Let $G_q(z,z')$ be the energy of an electron at depth $z$ due to a unit electron-density wave, of in-plane wave number $q$, in a thin sheet at depth $z'$. Silicon ($\epsilon=11.7$) meets thick oxide ($\epsilon=3.9$) at a sharp plane, and classical electrostatics gives the curves. Does $G$ stay the same when source and observer trade places, although the interface makes their surroundings different?

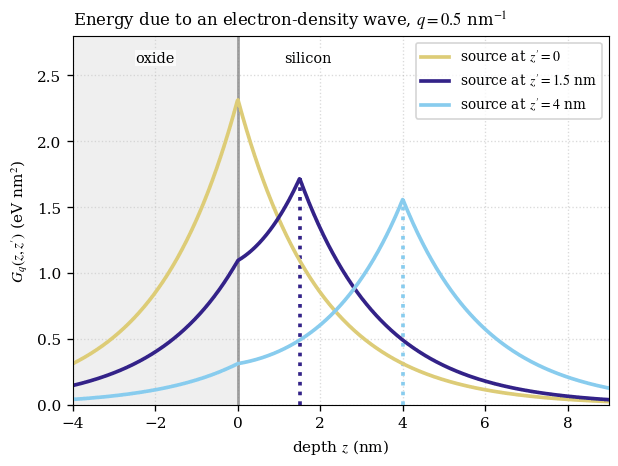

**Proof.** Write $u(z)=G_q(z,a)$ and $v(z)=G_q(z,b)$, with both sources in the silicon. Each obeys Poisson's equation,

$$-(\epsilon u')'+\epsilon q^2u=\frac{e^2}{\epsilon_0}\,\delta(z-a),$$

and likewise for $v$ with $b$. Multiply the first equation by $v$, the second by $u$, subtract and integrate over all $z$. The $q^2$ terms cancel, leaving

$$\Big[\epsilon\,(uv'-vu')\Big]_{-\infty}^{\infty}=\frac{e^2}{\epsilon_0}\,\big[v(a)-u(b)\big].$$

The interface adds nothing on the left, because $u$, $v$, $\epsilon u'$ and $\epsilon v'$ are continuous there. Both functions vanish far away, so $G_q(a,b)=G_q(b,a)$. A source at the interface follows as a limit. $\square$

**Test.** Climb the dark blue dotted line to the yellow curve, then move horizontally to the grey interface line. You arrive on the dark blue curve, at about 1.1 eV nm². For two buried sources, compare the light blue curve on the dark dotted line with the dark blue curve on the light dotted line: one height serves both.

Mirror symmetry about the source cannot be the reason. The dark blue curve has fallen to about 0.8 eV nm² at $z=3$ nm, as far from its source as the interface is.

In a subband calculation, the Coulomb matrix

$$F_{ij,kl}=\iint \zeta_i\zeta_j(z)\,G_q(z,z')\,\zeta_k\zeta_l(z')\,dz\,dz',$$

with real subband functions $\zeta_i$, inherits this exchange: $F_{ij,kl}=F_{kl,ij}$. Each matching pair of heights is that matrix symmetry for two infinitely thin charge layers.